# The chevron displacement amplifier: gain and optimum angle

## The structure and the target

A bent-beam actuator has two identical polysilicon beams that meet at an apex. Each beam has length $L$, in-plane width $w$, out-of-plane thickness $h$ and Young's modulus $E$. Its outer end is clamped to a rigid anchor. The line through the anchors is the $x$ axis, and each beam is tilted from it by an angle $q$, with $0<q<\pi/2$. The apex points along $+y$.

A current heats the beams. Let $\varepsilon$ be the thermal strain averaged along a beam, positive for heating, so that a free beam would lengthen by $\varepsilon L$. The anchors hold the outer ends fixed, and the apex moves by $d$ along $+y$. With $r=w/L$, the target is

$$d=\frac{\varepsilon L\sin q}{\sin^2 q+r^2\cos^2 q}.$$

For $r^2<1/2$ its maximum over $q$ is

$$\sin q_*=\frac{r}{\sqrt{1-r^2}},\qquad d_*=\frac{\varepsilon L}{2r\sqrt{1-r^2}}.$$

To leading order in $w/L$ these become $q_*\simeq w/L$ and $d_*\simeq \varepsilon L^2/(2w)$. The gain is defined as $G=d/(\varepsilon L)$.

**Predict first.** At $q=0$, which way does the apex move?

The formula gives $d=0$. A straight pair is symmetric under $y\to-y$, so linear theory has no direction to prefer. Some tilt is needed, and the two derivations show how much.

## From Joule heat to mean strain

Let $s$ run along a beam from anchor ($s=0$) to apex ($s=L$), and let $\tau(s)$ be the temperature rise. Assume a uniform current density $J$, constant resistivity $\rho$ and thermal conductivity $\kappa$, and heat flow along the beams into anchors held at $\tau=0$. Mirror symmetry forbids heat flow through the apex, so

$$\kappa\tau''=-\rho J^2,\qquad \tau(0)=0,\qquad \tau'(L)=0.$$

Two integrations give

$$\tau(s)=\frac{\rho J^2}{\kappa}\left(Ls-\frac{s^2}{2}\right).$$

**Predict the next step.** What fraction of the apex temperature rise is the mean rise?

The apex value is $\rho J^2L^2/(2\kappa)$ and the mean is $\rho J^2L^2/(3\kappa)$. The fraction is therefore $2/3$. With a constant expansion coefficient $\alpha$,

$$\varepsilon=\frac1L\int_0^L\alpha\,\tau\,ds=\frac23\,\alpha\,\tau(L).$$

## Geometry shared by both routes

Consider the left beam. Its axial unit vector is $(\cos q,\sin q)$ and its transverse unit vector is $(-\sin q,\cos q)$. Let $u(s)$ and $v(s)$ be the axial and transverse displacements. By mirror symmetry the apex moves by $(0,d)$ and does not rotate. Projection gives

$$u(L)=d\sin q,\qquad v(L)=d\cos q,\qquad v'(L)=0.$$

At the anchor, $u(0)=v(0)=v'(0)=0$.

## Route 1: minimum of the elastic energy

**Step 1: axial energy.** The elastic strain is the total strain less the thermal strain, so the axial energy of one beam is

$$U_a=\frac{Ehw}{2}\int_0^L(u'-\alpha\tau)^2\,ds.$$

**Predict.** The temperature varies along the beam. Does the elastic strain vary too?

For fixed $u(L)$, the Euler–Lagrange equation is $(u'-\alpha\tau)'=0$. The elastic strain is uniform and equals $(d\sin q-\varepsilon L)/L$. Hence

$$U_a=\frac{Ehw}{2L}\,(d\sin q-\varepsilon L)^2.$$

The temperature profile enters through its mean alone.

**Step 2: bending energy.** The second moment of area for in-plane bending is $I=hw^3/12$. For fixed end conditions, minimising $\tfrac12EI\int_0^L (v'')^2ds$ gives $v''''=0$. The cubic that meets the four end conditions is

$$v(s)=d\cos q\left(3\frac{s^2}{L^2}-2\frac{s^3}{L^3}\right).$$

Its energy is

$$U_b=\frac{6EI}{L^3}\,d^2\cos^2q=\frac{Ehw^3}{2L^3}\,d^2\cos^2q.$$

**Step 3: minimise over the apex position.** No external force acts on the apex, so the total energy is $U=2(U_a+U_b)$, or

$$U=\frac{Ehw}{L}\left[(d\sin q-\varepsilon L)^2+r^2d^2\cos^2q\right].$$

**Predict.** Which material and layout quantities will drop out of the answer?

Setting the derivative of $U$ with respect to $d$ to zero gives

$$(d\sin q-\varepsilon L)\sin q+r^2d\cos^2q=0.$$

The common factor $Ehw/L$ has cancelled, so modulus and thickness drop out, while the width survives in $r$. Solving for $d$,

$$d=\frac{\varepsilon L\sin q}{\sin^2q+r^2\cos^2q}.$$

The coefficient of $d^2$ in $U$ is positive, so this stationary point is the minimum.

**Step 4: find the best tilt by differentiation.** Write $\sigma=\sin q$. Since $\cos^2q=1-\sigma^2$,

$$G=\frac{\sigma}{r^2+(1-r^2)\sigma^2},\qquad
\frac{dG}{d\sigma}=\frac{r^2-(1-r^2)\sigma^2}{\left[r^2+(1-r^2)\sigma^2\right]^2}.$$

The derivative is positive for small $\sigma$ and changes sign once, at $\sigma_*=r/\sqrt{1-r^2}$. This lies below 1 when $r^2<1/2$. At that point the two terms in the denominator of $G$ are equal, each being $r^2$. Therefore

$$G_*=\frac{\sigma_*}{2r^2}=\frac{1}{2r\sqrt{1-r^2}}.$$

Multiplication by $\varepsilon L$ gives $d_*$.

## Route 2: forces, moments and compatibility

This route starts again from the geometry and uses no energy.

**Step 1: cut the structure at the apex.**

**Predict.** What is the direction of the force that the right half exerts on the left half?

Mirror symmetry makes the $y$ forces on the two halves equal. Newton's third law makes them opposite. They are therefore zero, and the force on the left half is $(-H,0)$, with $H>0$ for compression. A moment $M_0$ may also act at the cut.

Projecting the force on the beam gives an axial force $-H\cos q$ and a transverse force $F=H\sin q$.

**Step 2: axial lengthening.** Thermal expansion and Hooke's law give

$$u(L)=\varepsilon L-\frac{L}{Ehw}H\cos q.$$

**Step 3: transverse bending.** With $I=hw^3/12$, moment equilibrium on the undeformed beam gives

$$EIv''=M_0+F(L-s).$$

The slope vanishes at both ends, so the integral of the right side over the beam is zero. This fixes $M_0=-FL/2$ and leaves

$$EIv''=F\left(\frac L2-s\right).$$

**Predict.** Where does the bending moment vanish?

It vanishes at mid-length, where the curvature changes sign. Integrating twice from the clamped end,

$$v(L)=\frac{1}{EI}\int_0^L(L-s)\,F\left(\frac L2-s\right)ds=\frac{FL^3}{12EI}=\frac{L}{Ehw\,r^2}H\sin q.$$

**Step 4: compatibility.** The apex has no $x$ displacement:

$$u(L)\cos q-v(L)\sin q=0.$$

Substituting the two displacements,

$$\varepsilon L\cos q=\frac{HL}{Ehw}\left(\cos^2q+\frac{\sin^2q}{r^2}\right).$$

Hence

$$H=\frac{Ehw\,\varepsilon\,r^2\cos q}{\sin^2q+r^2\cos^2q}.$$

**Predict.** Which displacement now gives $d$ in one step?

The transverse one does, because $v(L)=d\cos q$:

$$d=\frac{v(L)}{\cos q}=\frac{L}{Ehw\,r^2}\,\frac{H\sin q}{\cos q}=\frac{\varepsilon L\sin q}{\sin^2q+r^2\cos^2q}.$$

**Step 5: find the best tilt by an inequality.** Take the reciprocal of the gain:

$$\frac{\varepsilon L}{d}=(1-r^2)\sin q+\frac{r^2}{\sin q}.$$

For $r^2<1/2$ both terms are positive, and their product, $r^2(1-r^2)$, does not depend on $q$. The inequality between arithmetic and geometric means gives

$$\frac{\varepsilon L}{d}\ge 2r\sqrt{1-r^2}.$$

Equality requires equal terms, which means $\sin q=r/\sqrt{1-r^2}$. This value is below 1 and reproduces $q_*$ and $d_*$.

## What each route assumes

**Both routes** take mirror symmetry, rigid anchors, a point-like apex that cannot rotate, no external load, and slender beams without shear deformation. The modulus and cross-section are uniform, and the temperature is uniform across each section. Both also use linear kinematics, but the omission appears in different places.

**Route 1** assumes that the forces derive from an elastic energy and that equilibrium is its minimum. It writes the axial strain as $u'$, without the rotation term $\tfrac12(v')^2$. For the cubic shape, that term would add

$$\frac12\int_0^L(v')^2ds=\frac{3\,d^2\cos^2q}{5L}$$

to the axial extension. Compared with the retained $d\sin q$, this is $\tfrac35\eta$, where

$$\eta=\frac{d\cos^2q}{L\sin q}.$$

**Route 2** assumes force and moment balance on the undeformed shape, together with Hooke's law for stretching and bending. It needs no energy principle. Balance on the deflected shape would add the moment $H\cos q\,[v(L)-v(s)]$. At the anchor, its ratio to the retained term $FL$ is

$$\frac{H\cos q\;d\cos q}{H\sin q\;L}=\eta.$$

Both routes thus require $\eta\ll1$. At the optimum, to leading order in $r$,

$$\eta_*\simeq\frac{\varepsilon}{2r^2}\simeq\frac{d_*}{w}.$$

At the optimum, the linear premise therefore means that the apex travel is small compared with the beam width.

## A worked model

Take $L=$ 200 µm, $w=$ 5 µm and an apex temperature rise of 30 K. The model has an assumed expansion coefficient of 3 × 10⁻⁶ K⁻¹, so the strain and displacements below are the model's.

| Quantity | Value |
|---|---|
| Mean thermal strain $\varepsilon$ | 6.00 × 10⁻⁵ |
| Free lengthening $\varepsilon L$ | 12 nm |
| Optimum tilt $q_*$ | 1.43° |
| Maximum gain $G_*$ | 20.0 |
| Maximum displacement $d_*$ | 240 nm |
| Linearity ratio $\eta_*$ | 0.0480 |

The ratio $\eta_*$ is below $1/20$, in keeping with the linear premise.

## Test your understanding

**1. A missed angle.** The sine of the tilt is $x$ times its optimum value. Predict whether $x=2$ or $x=1/2$ costs more displacement.

Substituting $\sin q=x\sin q_*$ in the reciprocal gain gives

$$\frac{d}{d_*}=\frac{2x}{1+x^2}.$$

This is unchanged by $x\to1/x$. Both errors leave $4/5$ of the maximum. In the worked model, a tilt of 0.05 rad gives $d=$ 192 nm, which is 0.800 of $d_*$.

Tilt $q$ is varied on a logarithmic axis to show the apex displacement $d$ of the worked model, with $L=$ 200 µm, $w=$ 5 µm and $\varepsilon=$ 6.00 × 10⁻⁵ held fixed. The curve peaks at $q_*$ and falls almost symmetrically on either side, crossing the level $4d_*/5$ at about half and twice the optimum tilt.

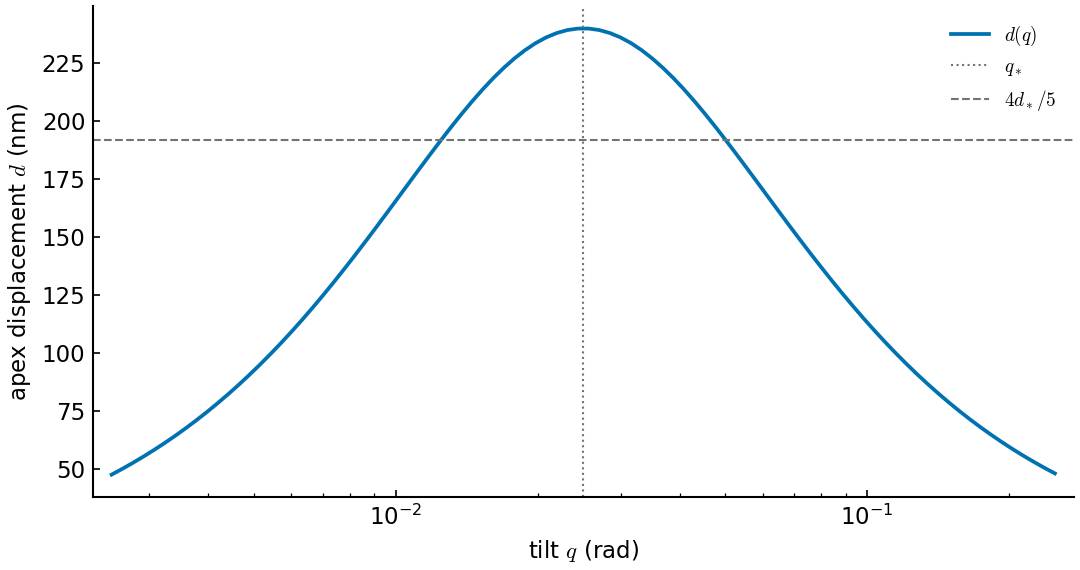

**2. A narrower beam.** Halve $w$ at fixed $L$ and $\varepsilon$. Predict the changes in $q_*$, $d_*$ and $\eta_*$.

To leading order in $w/L$, the optimum tilt halves and the maximum displacement doubles. The linearity ratio grows fourfold, so keeping it at its former value requires a quarter of the strain.

**3. Sharing the expansion.** At the optimum, what fraction of $\varepsilon L$ appears as actual lengthening of the beam?

The lengthening is $d_*\sin q_*$, and

$$\frac{d_*\sin q_*}{\varepsilon L}=\frac{1}{2(1-r^2)}.$$

This tends to $1/2$ as $r\to0$. In that limit, half of the free expansion lengthens the beam and the other half is taken up by elastic compression.